# Common-mode rejection of balanced photodiodes with skew

## 1. Statement and conventions

Light from one laser is split between two photodiodes, and the two photocurrents are subtracted.

- Mean photocurrents: $I_1$ and $I_2$, with $r=I_2/I_1>0$. The ratio contains both the splitting and the responsivities.
- Delay difference (skew): $\tau$, counted positive when the signal of diode 2 arrives later. It collects optical and electrical delay up to the subtraction node.
- Angular frequency $\omega=2\pi f$, and skew angle $\theta=\omega\tau$.
- Common fluctuation: $n(t)$ is the zero-mean fractional fluctuation of the laser power, after the linear response that both diodes share. The response is normalised to 1 at zero frequency.

The fluctuating parts of the photocurrents are then

$$i_1(t)=I_1\,n(t),\qquad i_2(t)=rI_1\,n(t-\tau),$$

and the subtraction node delivers

$$d(t)=i_1(t)-i_2(t)=I_1\,[\,n(t)-r\,n(t-\tau)\,].$$

The reference is the **in-phase sum**, which the same two currents would give if they were added without skew:

$$\sigma(t)=(1+r)\,I_1\,n(t).$$

**Result.** The common-mode amplitude left in $d$, relative to that of $\sigma$, is

$$\boxed{\;\rho(\omega)=\frac{\sqrt{(1-r)^2+4r\sin^2(\omega\tau/2)}}{1+r}\;}$$

The intensity-noise power in the difference is $\rho^2$ times that in the in-phase sum. "Power" means electrical power in a fixed load resistance, so it is proportional to the mean square current. The rejection in decibels is $-20\log_{10}\rho$.

The choice of reference matters. A sum taken with the skew left in has the squared relative amplitude

$$|1+r\,e^{-i\theta}|^2=(1+r)^2-4r\sin^2(\theta/2),$$

which is smaller than $(1+r)^2$ whenever $\sin(\theta/2)\neq0$. The two references agree at $\tau=0$.

## 2. Route A: phasors of a single tone

**Step 1. Input.** Let the laser power carry one sinusoidal modulation in steady state:

$$n(t)=\mathrm{Re}\,[N e^{i\omega t}],\qquad N\neq0.$$

**Step 2. Delay.** Replacing $t$ by $t-\tau$ multiplies the phasor by $e^{-i\theta}$. The phasors of the two currents are $I_1N$ and $rI_1Ne^{-i\theta}$.

**Step 3. Subtraction.** The phasor of $d$ is

$$D=I_1N\,(1-r\,e^{-i\theta}).$$

**Step 4. Magnitude.** Multiply the bracket by its complex conjugate:

$$(1-re^{-i\theta})(1-re^{i\theta})=1+r^2-r(e^{i\theta}+e^{-i\theta})=1+r^2-2r\cos\theta.$$

Insert $\cos\theta=1-2\sin^2(\theta/2)$:

$$1+r^2-2r\cos\theta=(1-r)^2+4r\sin^2(\theta/2).$$

**Step 5. Reference.** The phasor of the in-phase sum is $(1+r)I_1N$. Hence

$$\rho=\frac{|D|}{(1+r)I_1|N|}=\frac{\sqrt{(1-r)^2+4r\sin^2(\theta/2)}}{1+r}.$$

The unknown modulation depth $|N|$ has cancelled, and with it the shared response of the diodes.

**Step 6. From tone to noise power.** A linear time-invariant operation multiplies the spectral density of a stationary input by the squared magnitude of its transfer function. The transfer function from $\sigma$ to $d$ is $(1-re^{-i\theta})/(1+r)$. Its squared magnitude is $\rho^2$, which is the factor for the noise power.

**Phase of the residue.** Taking out half of the skew angle gives

$$1-re^{-i\theta}=e^{-i\theta/2}\left[(1-r)\cos(\theta/2)+i(1+r)\sin(\theta/2)\right].$$

Imbalance and skew therefore feed two components in quadrature. Their squares add, and neither can cancel the other.

## 3. Route B: correlation of random noise

This route starts from a random $n(t)$, works with real quantities, and finds the noise power first.

**Step 1. Input.** Let $n(t)$ be real, of zero mean and wide-sense stationary, with autocorrelation

$$C(s)=\langle n(t)\,n(t+s)\rangle,\qquad C(-s)=C(s).$$

Let $|C|$ be integrable. The two-sided spectral density is, by the Wiener–Khinchin theorem,

$$S_n(\omega)=\int_{-\infty}^{\infty}C(s)\cos(\omega s)\,ds.$$

**Step 2. Autocorrelation of the difference.** Multiply $d(t)$ by $d(t+s)$ and average. Four products arise:

| Product | Lag | Contribution to $C_d/I_1^2$ |
|---|---|---|
| $n(t)\,n(t+s)$ | $s$ | $C(s)$ |
| $r^2\,n(t-\tau)\,n(t+s-\tau)$ | $s$ | $r^2C(s)$ |
| $-r\,n(t)\,n(t+s-\tau)$ | $s-\tau$ | $-rC(s-\tau)$ |
| $-r\,n(t-\tau)\,n(t+s)$ | $s+\tau$ | $-rC(s+\tau)$ |

Their sum is

$$C_d(s)=I_1^2\left[(1+r^2)C(s)-rC(s-\tau)-rC(s+\tau)\right].$$

**Step 3. Shifted terms.** Substitute $u=s-\tau$ in the first shifted integral:

$$\int C(s-\tau)\cos(\omega s)\,ds=\cos(\omega\tau)\int C(u)\cos(\omega u)\,du-\sin(\omega\tau)\int C(u)\sin(\omega u)\,du.$$

The last integral vanishes, because $C$ is even and the sine is odd. What remains is $\cos(\omega\tau)\,S_n(\omega)$. The term with $s+\tau$ follows by changing the sign of $\tau$, and it has the same value.

**Step 4. Spectral density of the difference.**

$$S_d(\omega)=I_1^2\,S_n(\omega)\left[1+r^2-2r\cos(\omega\tau)\right].$$

**Step 5. Reference.** The in-phase sum has autocorrelation $(1+r)^2I_1^2C(s)$, so its spectral density is $S_\sigma=(1+r)^2I_1^2S_n$. Where $S_n(\omega)>0$,

$$\frac{S_d}{S_\sigma}=\frac{1+r^2-2r\cos(\omega\tau)}{(1+r)^2}.$$

**Step 6. Half angle.** Write $1+r^2=(1-r)^2+2r$ and $1-\cos(\omega\tau)=2\sin^2(\omega\tau/2)$:

$$\frac{S_d}{S_\sigma}=\frac{(1-r)^2+4r\sin^2(\omega\tau/2)}{(1+r)^2}=\rho^2.$$

The square root is the ratio of the rms currents in a narrow band around $\omega$. This is the boxed result, with the power law obtained before the amplitude law.

## 4. What each route assumes

**Shared premises**

- Both diodes respond linearly and have the same normalised frequency response.
- Both receive the same fractional power fluctuation, apart from the delay.
- $r$ and $\tau$ are constant in time and over the band considered.
- The node subtracts with equal gain for both currents.
- $n(t)$ holds the laser's intensity noise. Shot noise and amplifier noise are separate terms.

**Route A**

- The modulation is one sinusoid in steady state.
- The amplitude ratio needs no statistics. The statement on noise power needs stationarity and the spectral law of linear systems, used in step 6.
- The route also yields the phase of the residue.

**Route B**

- The noise is wide-sense stationary with an integrable autocorrelation. A Gaussian distribution is not needed.
- A steady tone lies outside these premises: its autocorrelation is a cosine, whose magnitude is not integrable. Route A covers that case.
- The spectral density carries no phase, so the quadrature relation of the residue does not appear.

## 5. Ge pair behind a 49:51 splitter

Model: two Ge photodiodes with an assumed responsivity ratio of 1 (diode 2 to diode 1). Diode 1 receives the larger share. There is no skew, and the frequency is 1 GHz.

The photocurrent ratio is $r=$ 0.9608. With $\tau=0$ the sine vanishes and

$$\rho=\frac{|1-r|}{1+r}=\frac{|I_1-I_2|}{I_1+I_2}.$$

| Quantity | Value |
|---|---|
| Residual amplitude $\rho$ | 0.0200 |
| Residual noise power $\rho^2$ | 4.00 × 10⁻⁴ |
| Rejection | 34.0 dB |

- **Frequency.** At $\tau=0$ the formula contains no $\omega$. Under the shared premises the same rejection holds at every frequency where the common fluctuation is nonzero.
- **Labels.** Exchanging the diodes replaces $r$ by $1/r$ and leaves $\rho$ unchanged. A splitter with the two shares exchanged gives the same rejection.
- **Trimming.** Full cancellation at zero skew needs $r=1$. Behind this splitter the responsivity ratio would have to be 1.04.

### Intensity noise against shot noise

Let the model pair carry an assumed total photocurrent $I_\Sigma=I_1+I_2$ of 1 mA. Let the laser have an assumed one-sided relative intensity noise $S_{\rm RIN}$ of 10⁻¹⁵ per Hz, not counting shot noise. Take the shared diode response as 1 at the stated frequency.

The intensity noise is $S_{\rm RIN}I_\Sigma^2$ in the in-phase sum and $\rho^2S_{\rm RIN}I_\Sigma^2$ in the difference. For independent Poisson detection, the shot noises of the two diodes are uncorrelated. Their spectral densities add under subtraction too, and give $2qI_\Sigma$, with $q$ the elementary charge.

| One-sided spectral density | Value in A²/Hz |
|---|---|
| Intensity noise, in-phase sum | 1.00 × 10⁻²¹ |
| Intensity noise, difference | 4.00 × 10⁻²⁵ |
| Shot noise | 3.20 × 10⁻²² |

In this model the intensity noise lies above the shot noise before subtraction and below it afterwards.

## 6. Adding skew to the same pair

Define the imbalance $\delta=(1-r)/(1+r)$. Since $4r/(1+r)^2=1-\delta^2$, the result becomes

$$\rho^2=\delta^2\cos^2(\theta/2)+\sin^2(\theta/2)=\delta^2+(1-\delta^2)\sin^2(\theta/2).$$

For $0\le\theta\le\pi$ the residue grows with the skew, from $|\delta|$ to 1. At $\theta=\pi$ the two common-mode currents arrive in antiphase, and subtraction adds their amplitudes.

At 1 GHz, with the splitter and responsivities of section 5:

| Skew in ps | $\rho$ | Rejection in dB |
|---|---|---|
| 0 | 0.0200 | 34.0 |
| 5 | 0.0254 | 31.9 |
| 10 | 0.0372 | 28.6 |
| 20 | 0.0659 | 23.6 |

**Equal contributions.** The skew term equals the imbalance term in the boxed numerator when $4r\sin^2(\omega\tau/2)=(1-r)^2$. The smallest positive solution is

$$\tau_e=\frac{2}{\omega}\arcsin\frac{|1-r|}{2\sqrt r}.$$

Here $\tau_e$ is 6.37 ps. The noise power is then twice its value without skew, and $\rho$ is larger by $\sqrt2$.

The rejection stays near the limit set by the imbalance while the skew is well below $\tau_e$, and far above $\tau_e$ it approaches the curve for equal photocurrents. The plot shows the rejection against skew at a fixed frequency of 1 GHz, for the pair with $r=$ 0.9608 and for $r=1$.

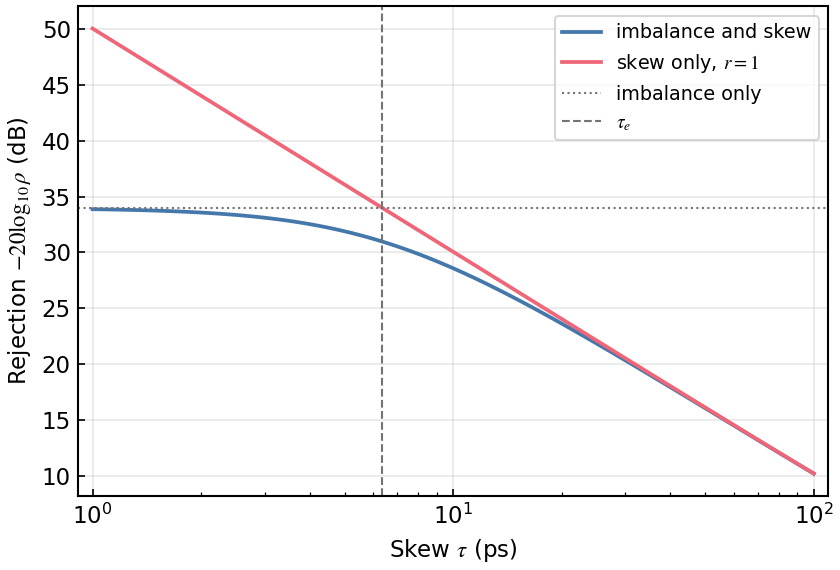

**Path length.** A waveguide length difference $\Delta L$ with group index $n_g$ gives $\tau=n_g\Delta L/c$. For an assumed $n_g$ of 4, the delay $\tau_e$ corresponds to $\Delta L=$ 0.477 mm.

**Skew budget.** For a required residue $\rho_t$ with $|\delta|\le\rho_t\le1$, solve the form with $\delta$ for the delay:

$$\tau_{\max}=\frac{2}{\omega}\arcsin\sqrt{\frac{\rho_t^2-\delta^2}{1-\delta^2}}.$$

A required rejection of 30 dB permits a skew up to 7.80 ps on the first rising branch. A requirement stricter than $-20\log_{10}|\delta|$ has no solution, since the imbalance alone exceeds it.

**Best ratio at fixed skew.** The form $\rho^2=\sin^2(\theta/2)+\delta^2\cos^2(\theta/2)$ is smallest at $\delta=0$, provided $\cos(\theta/2)\neq0$. Equal photocurrents remain the best setting when skew is present, and they leave $\rho=|\sin(\theta/2)|$.

**Noise over a band.** Let $S_n$ be constant from zero frequency to $B$. Averaging $\rho^2$ over this band, with $y=2\pi B\tau$, gives

$$\overline{\rho^2}=1-\frac{2r}{(1+r)^2}\left(1+\frac{\sin y}{y}\right).$$

This follows from $\rho^2=1-2r(1+\cos\theta)/(1+r)^2$ and the mean of $\cos\theta$ over $0\le\theta\le y$. For a skew of 10 ps and $B$ equal to 1 GHz, the remaining fraction of the noise power is 7.29 × 10⁻⁴. At the upper band edge it is 0.00139.